# Point nucleus or extended nucleus?

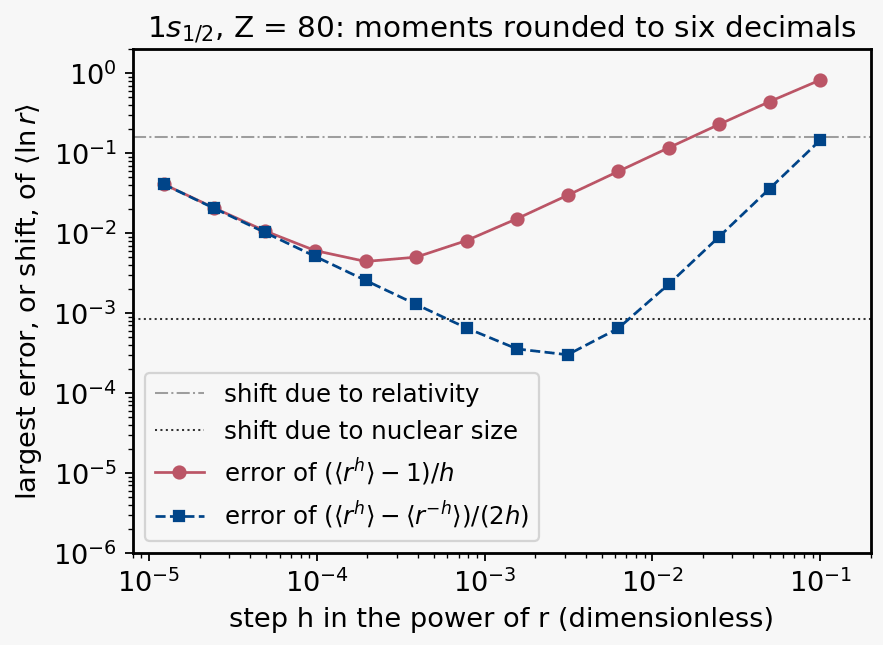

Suppose a colleague has a relativistic program for one electron in the 1s state around a nucleus of charge 80. It prints averages of powers of the radius, $\langle r^h\rangle$, with $r$ in Bohr radii, rounded to six decimals. Does it treat the nucleus as a point, or as a uniform sphere of radius 7 fm? We may choose which powers to request.

Start with $\langle \ln r\rangle$, the slope of $\langle r^h\rangle$ at $h=0$. The sphere raises it by the height of the dotted line. The curves show the largest error when we estimate that slope from rounded averages, for a point nucleus: red uses one power, blue uses two.

The red curve never gets below the dotted line. Is one power useless, then? Look at what its error is made of. On the left it is rounding, which we cannot know. On the right it is the finite step, and that we can calculate. So let's not estimate the slope at all. We predict $\langle r^h\rangle$ itself for each nucleus, at the $h$ we request, and compare. The finite step then does no harm, and only rounding is left.

How small is that? Please follow the straight left branch and imagine it continuing down to $h=0.1$. Rounding falls as $1/h$, so it arrives at $5\times10^{-6}$, more than two decades below the dotted line.

So here is the plan: request the single average $\langle r^{0.1}\rangle$. A point nucleus gives about 0.651. The sphere raises $\ln r$ by about 0.00085 on average, so it raises this number by roughly $0.1\times0.65\times0.00085$, or $5\times10^{-5}$. Rounding can move it by only $5\times10^{-7}$, a hundred times less.

Before we look at the printout, we calculate both predictions to eight decimals. The printed number should match one of them to within rounding. If it matches neither, the program differs from both our models in some other way.